The T^(3/2) law of a symmetry-induced zero-gap semiconductor

1. Premises and conventions

The crystal is an undoped, unstrained zinc-blende semiconductor with inverted bands. The setting is the alloy of HgTe and CdTe with a CdTe mole fraction of 0.1, and the random alloy is replaced by an average crystal with the full point symmetry Td. The following premises define the model.

(a) The states that matter lie near k = 0 and come from the fourfold Γ8 level. The twofold Γ6 level lies below it by an energy Δ > 0. This order is what "inverted" means here.

(b) Near k = 0 the Γ8 Hamiltonian is kept to second order in k, and terms linear in k are left out. Two of its four branches curve upward in every direction of k, and two curve downward in every direction.

(c) The band parameters depend neither on temperature nor on the carrier concentration.

(d) Electrons are independent particles in thermal equilibrium, and the parabolic form of the bands is used at all energies in the statistical integrals. All other bands are either full or empty.

(e) At T = 0 the electrons fill the bands exactly up to the Γ8 level.

Energies E and the chemical potential μ are measured from the Γ8 level. The reduced chemical potential is η = μ/(kBT). The upper and lower bands have positive masses mₑ and mₕ, and their ratio is r = mₕ/mₑ. The concentrations of electrons and holes are n and p, and ni is their common value in the undoped crystal.

The Fermi-Dirac integral of order 1/2 is written with its gamma-function prefactor, 1/Γ(3/2) = 2/√π:

F(η) = (2/√π) ∫₀^∞ √x dx / (exp(x − η) + 1).   (1)

2. Why the bands touch at every temperature

At k = 0 the Hamiltonian within the Γ8 level commutes with all operations of the double group of Td. The Γ8 representation is irreducible and has dimension four. By Schur's lemma the Hamiltonian at k = 0 is therefore a number times the unit matrix. All four states have one energy, and no gap can open between them while the symmetry is kept. This argument contains no temperature.

The isotropic case shows the two branches explicitly. Let J be the dimensionless angular-momentum matrices for j = 3/2. A rotationally symmetric Hamiltonian of second order in k can be written as

H(k) = a k² + b [(k·J)² − (5/4)k²],   (2)

where a and b are real constants. The eigenvalues of k·J are km with m = ±3/2 and ±1/2. The bracket then equals k²(9/4 − 5/4) = +k² for m = ±3/2, and k²(1/4 − 5/4) = −k² for m = ±1/2. The energies are

E = (a + b)k² for m = ±3/2,   E = (a − b)k² for m = ±1/2.   (3)

Each branch is a pair. The pairs touch at k = 0 and curve in opposite directions if |b| > |a|.

The position of Γ6 acts on the sign of the curvature. In the isotropic model, angular momentum along k is conserved. The Γ6 states have m = ±1/2, so they couple to the Γ8 states with m = ±1/2 and leave those with m = ±3/2 alone. Let the coupling be gk with g real. For one value of m, and with this coupling alone, the two-level matrix has diagonal elements 0 and −Δ and off-diagonal elements gk. Its upper eigenvalue is

E = −Δ/2 + √(Δ²/4 + g²k²) = g²k²/Δ + O(k⁴).   (4)

A Γ6 level below Γ8 thus adds the positive amount g²/Δ to the coefficient a − b. With Γ6 above Γ8 by the same Δ, the sign of this contribution is reversed. Premise (b) requires the total coefficients a − b and a + b to have opposite signs. For the inverted crystal, a − b is taken as positive and a + b as negative. The upper and lower bands are then

E = ħ²k²/(2mₑ),   E = −ħ²k²/(2mₕ),   (5)

with ħ²/(2mₑ) = a − b and ħ²/(2mₕ) = −(a + b).

3. Density of states

The statistics do not require spherical bands. A Hamiltonian of second order in k satisfies H(λk) = λ²H(k), so each energy branch satisfies E(λk) = λ²E(k). The region of k-space in which the upper branch lies between 0 and E is a copy of the region for another energy E*, with every length scaled by √(E/E*). Its volume is therefore proportional to E^(3/2). The mass mₑ is defined in the general case by writing this volume as

Ω(E) = (4π/3)(2mₑE/ħ²)^(3/2).   (6)

For the spherical band in (5) this is the volume of a sphere with radius √(2mₑE)/ħ, so the two definitions agree. The mass mₕ is defined in the same way from the lower branch, with E replaced by −E.

Each branch is doubly degenerate. In the quadratic model H(−k) = H(k), so time reversal maps the Hamiltonian at k onto itself. Time reversal squares to −1 for an electron with spin, and Kramers' theorem then gives pairs at each k.

With two states in each k-space volume (2π)³ per unit crystal volume, the number of upper-band states below E is Ω(E)/(4π³) = (2mₑE/ħ²)^(3/2)/(3π²). Differentiation with respect to E gives

D_c(E) = (1/(2π²)) (2mₑ/ħ²)^(3/2) √E,   E > 0.   (7)

The same steps for the lower band give

D_v(E) = (1/(2π²)) (2mₕ/ħ²)^(3/2) √(−E),   E < 0.   (8)

4. Carrier concentrations

The occupation probability of a state is f(E) = 1/(exp((E − μ)/(kBT)) + 1). The electron concentration is the integral of D_c f over E > 0. With x = E/(kBT), one factor kBT comes from dE and one factor √(kBT) from √E:

n = (1/(2π²)) (2mₑkBT/ħ²)^(3/2) ∫₀^∞ √x dx / (exp(x − η) + 1).   (9)

By (1) the integral equals (√π/2)F(η). Collecting the constants gives

n = Nc F(η),   Nc = 2 (mₑkBT/(2πħ²))^(3/2).   (10)

The probability that a state is empty is 1 − f(E) = 1/(exp((μ − E)/(kBT)) + 1). For the lower band put x = −E/(kBT). The exponent becomes η + x, and the hole concentration is

p = Nv F(−η),   Nv = 2 (mₕkBT/(2πħ²))^(3/2).   (11)

The arguments of F in (10) and (11) are opposite numbers because both band edges lie at E = 0.

5. Neutrality fixes the reduced chemical potential

By premise (e), every electron in the upper band has left one empty state in the lower band, so n = p. The common factor 2(kBT/(2πħ²))^(3/2) cancels, and neutrality reads

mₑ^(3/2) F(η) = mₕ^(3/2) F(−η).   (12)

To show that (12) has one solution, define G(η) = F(η)/F(−η). The condition becomes

G(η) = r^(3/2).   (13)

Differentiating (1) under the integral gives

F′(η) = (2/√π) ∫₀^∞ √x exp(x − η) dx / (exp(x − η) + 1)² > 0.   (14)

Hence F(η) increases and F(−η) decreases with η, and G increases strictly. As η → −∞, F(η) tends to zero while F(−η) grows without bound, so G → 0. Since G(−η) = 1/G(η), G → ∞ as η → +∞. The function G is continuous, so (13) has one real solution for each r > 0. Call it η₀.

Equation (13) contains the mass ratio and no temperature. Its solution η₀ is therefore independent of T, which gives

μ = η₀ kBT.   (15)

Since G(0) = 1, equal masses give η₀ = 0. For mₕ > mₑ the solution is positive, so the chemical potential lies inside the upper band at each T > 0. Interchanging the masses replaces r by 1/r and changes the sign of η₀.

6. The T^(3/2) law

Inserting η₀ in (10) gives

ni = 2 (mₑkB/(2πħ²))^(3/2) F(η₀) T^(3/2).   (16)

Every factor before T^(3/2) is independent of temperature. Hence

ni(T₂)/ni(T₁) = (T₂/T₁)^(3/2),   d ln ni / d ln T = 3/2.   (17)

The law holds for any mass ratio. It requires neither the Boltzmann limit nor the degenerate limit of the electron gas.

The part played by the touching point becomes explicit when the lower band edge is moved to −Eg, with the upper edge kept at zero and the masses kept fixed. A positive Eg is a gap, and a negative Eg is an overlap. In the hole integral x is now measured downward from −Eg, and neutrality becomes

F(η) = r^(3/2) F(−η − Eg/(kBT)).   (18)

Suppose that n/T^(3/2) is constant over a temperature interval. Then F(η) is constant by (10), and η is constant because F is strictly increasing. The right side of (18) must also be constant, which requires a constant Eg/(kBT). A temperature-independent Eg satisfies this on the interval if and only if Eg = 0. The symmetry argument of Section 2 supplies this value at all temperatures.

7. Heavy holes

For r → ∞, (13) requires G(η₀) → ∞ and hence η₀ → ∞. The two Fermi-Dirac integrals then have simple limiting forms.

For the holes, put y = exp(x + η). For positive y,

1/y − 1/y² < 1/(y + 1) < 1/y.   (19)

Multiplication by (2/√π)√x and integration over x, with ∫₀^∞ √x exp(−x) dx = √π/2 and ∫₀^∞ √x exp(−2x) dx = √π/(4√2), give

exp(−η)[1 − exp(−η)/(2√2)] < F(−η) < exp(−η).   (20)

Thus F(−η)/exp(−η) → 1 as η → ∞.

For the electrons, integrate (1) by parts. The boundary terms vanish, and with u = x − η

F(η) = (4/(3√π)) η^(3/2) ∫₋η^∞ (1 + u/η)^(3/2) κ(u) du,   κ(u) = exp(u)/(exp(u) + 1)².   (21)

For η ≥ 1 the integrand is bounded by (1 + |u|)^(3/2) exp(−|u|), which is integrable. By dominated convergence the integral tends to ∫ κ(u) du over the whole line. An antiderivative of κ is −1/(exp(u) + 1), so this integral equals 1. Therefore F(η) divided by (4/(3√π))η^(3/2) tends to 1.

Together the two limits give G(η)/A(η) → 1, where

A(η) = (4/(3√π)) η^(3/2) exp(η).   (22)

Let ηa be the positive solution of the limiting equation

(4/(3√π)) ηa^(3/2) exp(ηa) = (mₕ/mₑ)^(3/2).   (23)

The difference between ηa and η₀ also vanishes in the limit. Since A(ηa) = G(η₀), one has ln A(ηa) − ln A(η₀) = ln[G(η₀)/A(η₀)] → 0. The derivative of ln A is 1 + 3/(2η), which exceeds 1, so |ηa − η₀| is no larger than |ln[G(η₀)/A(η₀)]|.

Equation (23) can be solved in closed form. Raising it to the power 2/3 and multiplying by (2/3)(3√π/4)^(2/3) gives

(2ηa/3) exp(2ηa/3) = (2/3)(3√π/4)^(2/3) r.   (24)

The Lambert function W is defined for positive arguments by W(z) exp(W(z)) = z with W(z) > 0. Hence

2ηa/3 = W[(2/3)(3√π/4)^(2/3) mₕ/mₑ].   (25)

From ni = Nv F(−η₀), the limiting concentration is

ni ≈ Nv exp(−ηa),   (26)

in the sense that the ratio of the two sides tends to 1 as r → ∞. In this limit the electrons are degenerate and the holes follow Boltzmann statistics. Both sides of (26) vary as T^(3/2).

8. Compensation and a residual net doping

Let the crystal now contain donors and acceptors whose charge states are fixed and which leave the bands unchanged. Let N be the concentration of ionized donors minus that of ionized acceptors. Neutrality requires

n − p = N.   (27)

Full compensation means N = 0. It restores n = p and therefore the law (16).

For a residual N, divide (27) by ni and use ni = Nc F(η₀) = Nv F(−η₀):

F(η)/F(η₀) − F(−η)/F(−η₀) = δ,   δ = N/ni.   (28)

The left side increases strictly with η, and its constants are independent of T. Thus η depends on temperature through δ alone. Differentiating (28) at δ = 0 gives (α + β) dη/dδ = 1, where

α = F′(η₀)/F(η₀),   β = F′(−η₀)/F(−η₀).   (29)

Since n/ni = F(η)/F(η₀), its derivative with respect to δ at δ = 0 is α/(α + β). To first order in δ,

n ≈ ni + wN,   p ≈ ni − (1 − w)N,   w = α/(α + β).   (30)

The weight w lies between 0 and 1 and is independent of T. To this order, a small residual doping adds a temperature-independent term to the T^(3/2) law.

9. Numerical illustration: a model of the alloy with inverted bands

The masses are assumed parameters of the model: mₑ = 0.02 m₀ and mₕ = 0.4 m₀, where m₀ is the free-electron mass. Their ratio is r = 20.0, and the right side of (13) is r^(3/2) = 89.4.

The root of (13) is η₀ = 2.982, with F(η₀) = 4.454 and F(−η₀) = 0.04980. Equations (15) and (16) then give the following values for the undoped crystal.

T = 20 K: μ = 5.14 meV, ni = 5.44 × 10¹⁵ cm⁻³
T = 40 K: μ = 10.3 meV, ni = 1.54 × 10¹⁶ cm⁻³
T = 80 K: μ = 20.6 meV, ni = 4.35 × 10¹⁶ cm⁻³

Between the first and last temperatures, T and μ grow by a factor of 4.00, while ni grows by a factor of 8.00, as (17) requires.

On logarithmic axes the concentration for touching bands follows a straight line of slope 3/2, while a gap makes the concentration rise more steeply with temperature and an overlap makes it rise more slowly. The curves show n = p for the undoped crystal from (10) and (18), with the masses fixed at the values above and with Eg = 0 and, for comparison, assumed constant values of Eg = 10 meV and Eg = −10 meV.

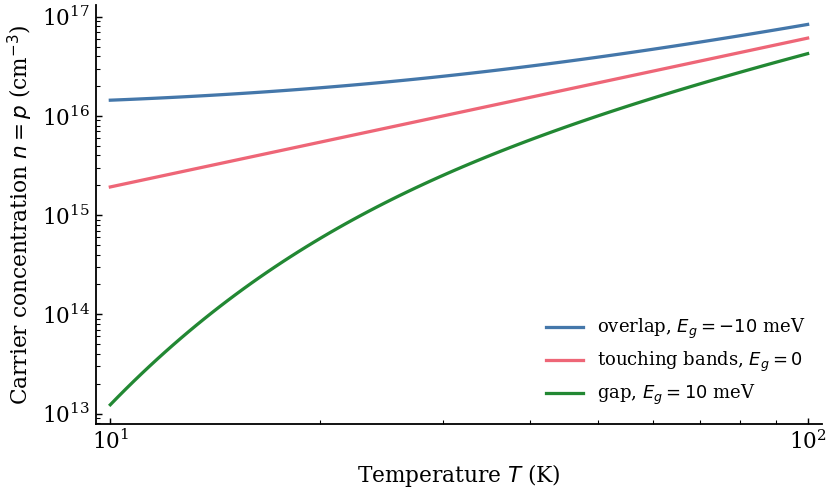

The heavy-hole formula (25) gives ηa = 3.087. With this value, (26) gives ni ≈ 3.99 × 10¹⁶ cm⁻³ at 80 K, compared with 4.35 × 10¹⁶ cm⁻³ from (16).

For incomplete compensation, assume a net donor concentration N = 10¹⁵ cm⁻³. The weight in (30) is w = 0.297. At 80 K the first-order result is n ≈ 4.383 × 10¹⁶ cm⁻³, while the numerical root of (28) gives n = 4.384 × 10¹⁶ cm⁻³. These concentrations belong to the model with the assumed masses and doping.